Axial Point-Spread Function and the Quarter-Wave Depth of Focus

A projection lens images a point object on its axis. The problems below find how the intensity at the image point falls when the observation plane moves along the axis, and which displacement corresponds to a quarter wave of defocus at the edge of the pupil.

Premises and conventions. The light is monochromatic with vacuum wavelength λ, and the field is a scalar with time factor exp(−iωt). The lens is free of aberrations. Image space is a homogeneous, lossless medium of refractive index n. The z axis points along the direction of propagation, and z = 0 is the focal plane. The numerical aperture is NA = n sin α, where α < 90° is the angle between the axis and the steepest plane wave that reaches the image. The pupil radius ρ runs from 0 on the axis to 1 at the edge; a plane wave at angle θ has n sin θ = NA ρ. A uniform circular pupil means that all plane waves with ρ ≤ 1 have equal amplitude per unit pupil area and equal phase at the focus. Intensity is the squared modulus of the field.

Problem 1. The field on the axis

Write the field U(0,z) on the axis as an integral over the pupil, normalized to its value at the focus.

Solution. The plane wave from pupil radius ρ has the transverse wave number 2π NA ρ/λ. Its total wave number in the medium is 2πn/λ, so its longitudinal wave number is

k_z(ρ) = (2π/λ) √(n² − NA²ρ²).

On the axis the transverse part of the phase vanishes, and the wave contributes exp[i k_z(ρ) z]. A ring of the pupil has the area 2πρ dρ, and the whole pupil has the area π. Hence

U(0,z)/U(0,0) = ∫₀¹ exp[i k_z(ρ) z] 2ρ dρ.

At z = 0 the right-hand side is ∫₀¹ 2ρ dρ = 1, as the normalization requires.

Problem 2. The defocus path difference

Find the optical path by which the wave from radius ρ differs from the axial wave at the plane z. Reduce it to the paraxial limit, in which NA/n → 0 while the combination u = π NA² z/(2nλ) is held fixed.

Solution. The axial wave has the optical path nz. Relative to it, the wave from radius ρ falls short by

D(ρ) = z [n − √(n² − NA²ρ²)].

Expansion of the root in powers of NA gives

D(ρ) = z [NA²ρ²/(2n) + NA⁴ρ⁴/(8n³) + …].

The first term contributes the phase

(2π/λ) · z NA²ρ²/(2n) = 2uρ².

The second contributes

(2π/λ) · z NA⁴ρ⁴/(8n³) = u (NA/n)² ρ⁴/2,

which vanishes in the stated limit, as do the terms with higher powers of NA/n. The paraxial path difference is therefore quadratic in the pupil radius, and at the edge it equals

W = D(1) = NA² z/(2n).

The parameter u is half the edge phase: 2u = 2πW/λ.

Problem 3. The axial point-spread function

Evaluate the pupil integral in the paraxial limit and find I(0,z)/I(0,0).

Solution. With the phase from Problem 2,

U(0,z)/U(0,0) = exp(2πi nz/λ) ∫₀¹ exp(−2iuρ²) 2ρ dρ.

Substitute t = ρ², so that dt = 2ρ dρ. The variable t is the fraction of the pupil area inside radius ρ. Then

∫₀¹ exp(−2iut) dt = [1 − exp(−2iu)]/(2iu) = exp(−iu) (sin u)/u.

The two phase factors have unit modulus and drop out of the intensity:

I(0,z)/I(0,0) = [(sin u)/u]², u = π NA² z/(2nλ).

At u = 0 the quotient (sin u)/u takes its limiting value 1. The result is even in z, so equal displacements on the two sides of the focus give equal intensities.

Problem 4. Shape of the curve

(a) Show that the intensity falls steadily from the focus to its first zero. (b) Locate the zeros and explain them by the phases across the pupil.

Solution. (a) Let S(u) = (sin u)/u. Its derivative is

S′(u) = (u cos u − sin u)/u².

The numerator is zero at u = 0, and its own derivative is −u sin u, which is negative for 0 < u < π. The numerator is therefore negative on this interval, and S falls steadily from 1 to 0. Since S is positive there, S² falls steadily too.

(b) Zeros lie at u = mπ with m = ±1, ±2, …, that is, at

z = 2mnλ/NA².

The edge path difference is then W = mλ. Because the phase 2ut is linear in the area fraction t, equal areas of the pupil cover equal steps of phase. At a zero the phases fill |m| complete turns evenly, and the contributions cancel.

Problem 5. A quarter wave at the edge

Find the displacement z_q > 0 for which the edge path difference is λ/4, and the intensity that remains. Show that the intensity is at least this large for |z| ≤ z_q and smaller at all other z.

Solution. Setting NA² z_q/(2n) = λ/4 gives

z_q = nλ/(2 NA²).

The edge phase is 2u = π/2, so u = π/4, and

I(0,±z_q)/I(0,0) = [sin(π/4)/(π/4)]² = (1/2)(16/π²) = 8/π².

This is 81 percent of the peak.

By Problem 4, S² falls steadily for 0 < u < π, so it is at least 8/π² up to u = π/4 and smaller between π/4 and π. For u ≥ π the bound |sin u| ≤ 1 gives S² ≤ 1/π², which is below 8/π². Evenness in u extends the statement to negative z. The interval −z_q ≤ z ≤ z_q is thus the depth of focus for the intensity criterion 8/π². Its full width is 2z_q = nλ/NA², one quarter of the distance between the first zeros on either side of the focus.

Problem 6. The same lens without the paraxial expansion

Keep the square root of Problem 1. Find (a) the displacement z_e > 0 that gives a quarter wave at the edge and (b) the axial intensity.

Solution. (a) Since √(n² − NA²) = n cos α, the edge path difference is D(1) = nz(1 − cos α). With

1 − cos α = sin²α/(1 + cos α) = NA²/[n²(1 + cos α)],

the condition D(1) = λ/4 gives

z_e = nλ(1 + cos α)/(4 NA²) = z_q (1 + cos α)/2.

For α > 0 this is shorter than z_q.

(b) Let c = cos θ. From ρ² sin²α = 1 − c² follows 2ρ dρ = −2c dc/sin²α. With κ = 2πnz/λ the field ratio becomes

U(0,z)/U(0,0) = (2/sin²α) ∫ c exp(iκc) dc, taken from c = cos α to c = 1.

Write c = M + s, where M = (1 + cos α)/2 is the midpoint of the range and H = (1 − cos α)/2 its half-width. Then sin²α = 4HM. The even and odd parts in s give

∫ cos(κs) ds = 2 sin(κH)/κ,
∫ s sin(κs) ds = 2[sin(κH) − κH cos(κH)]/κ²,

both taken from −H to H. Define v = κH = πnz(1 − cos α)/λ. Apart from the phase factor exp(iκM), the field ratio is

(sin v)/v + i (H/M) (sin v − v cos v)/v².

Since H/M = tan²(α/2), the intensity is

I(0,z)/I(0,0) = [(sin v)/v]² + tan⁴(α/2) [(sin v − v cos v)/v²]².

The two defocus parameters are related by v = 2u/(1 + cos α). As α → 0 at fixed u, v tends to u and the second term vanishes, which recovers Problem 3. At z = z_e, v = π/4 and

I(0,z_e)/I(0,0) = (8/π²) [1 + (4/π − 1)² tan⁴(α/2)].

Problem 7. An ArF lens with water immersion

An ArF lens works at λ = 193 nm and NA = 0.85 in water of index n = 1.44. The premises above hold, with the observation planes in the water. (a) Find the paraxial quarter-wave depth of focus and the first axial zero. (b) Find the intensity at a displacement of 100 nm. (c) Test the paraxial results against Problem 6. (d) Compare the depth of focus with that of a vacuum gap at the same λ and NA.

Solution. (a) Problem 5 gives

z_q = nλ/(2 NA²) = 192 nm.

The depth of focus is ±192 nm, or 385 nm in full width. At its ends the paraxial intensity is 0.811 of the peak. The first zeros lie at ±4z_q = ±769 nm.

(b) At z = 100 nm the parameter is u = 0.408, and the paraxial intensity is [(sin u)/u]² = 0.946 of the peak.

(c) The steepest wave has sin α = NA/n = 0.590, so α = 36.2 degrees and cos α = 0.807. The unexpanded quarter-wave displacement is

z_e = z_q (1 + cos α)/2 = 174 nm,

which is 9.64 percent shorter than z_q. The intensities relative to the peak are:

z = 100 nm: paraxial 0.946, unexpanded 0.934
z = z_e = 174 nm: paraxial 0.843, unexpanded 0.811
z = z_q = 192 nm: paraxial 0.811, unexpanded 0.773

At all three planes the paraxial formula gives the higher intensity. At z_q the unexpanded edge path difference is 0.277 λ, more than a quarter wave, and the intensity there is below 8/π². At z_e the edge path difference is a quarter wave, and the intensity is again 81 percent of the peak. At this aperture the expansion thus changes the displacement assigned to a quarter wave, while the intensity at a quarter wave stays the same to two figures.

Displacement z from the focus is the variable against which the paraxial and the unexpanded axial intensity are plotted, with λ = 193 nm, NA = 0.85 and n = 1.44 held fixed. The unexpanded curve falls faster from the peak, crosses the level 8/π² at a smaller displacement and reaches its first minimum closer to the focus than the paraxial curve.

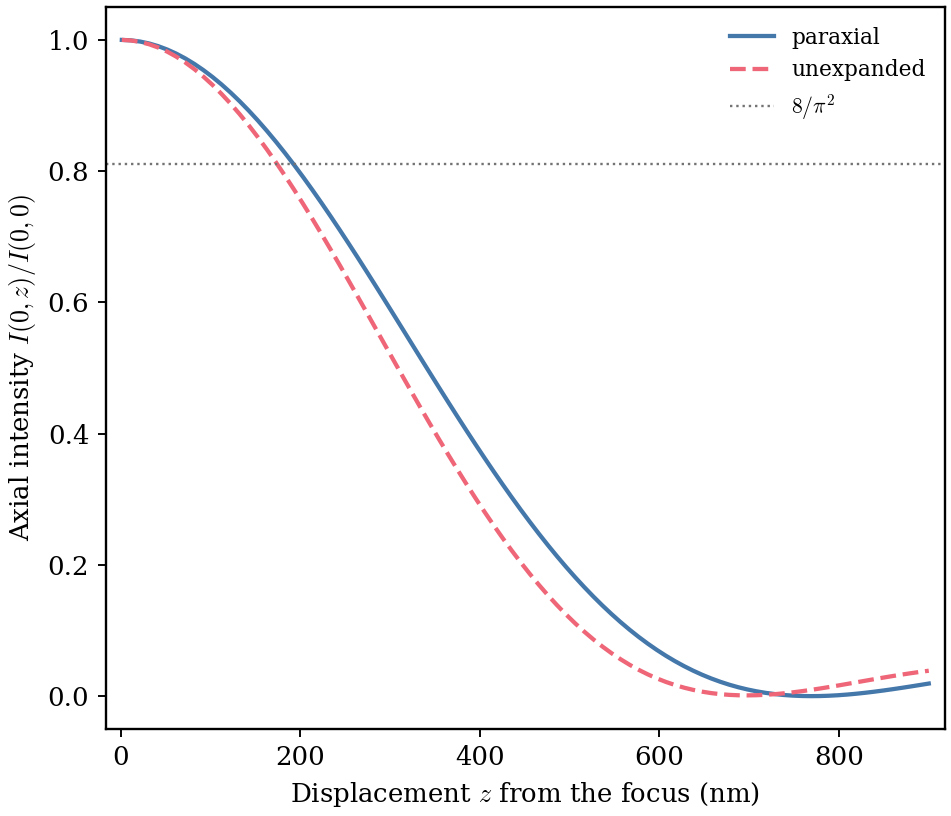

(d) For a vacuum gap, n = 1. At fixed λ and NA the paraxial z_q is proportional to n, so water lengthens it by the factor 1.44, from 134 nm to 192 nm. Without the expansion the factor is

n (1 + cos α)/(1 + cos α₁), with sin α₁ = NA.

Since α is smaller than α₁, this factor exceeds n. Its value is 1.70: the quarter-wave displacement grows from 102 nm in the vacuum gap to 174 nm in water.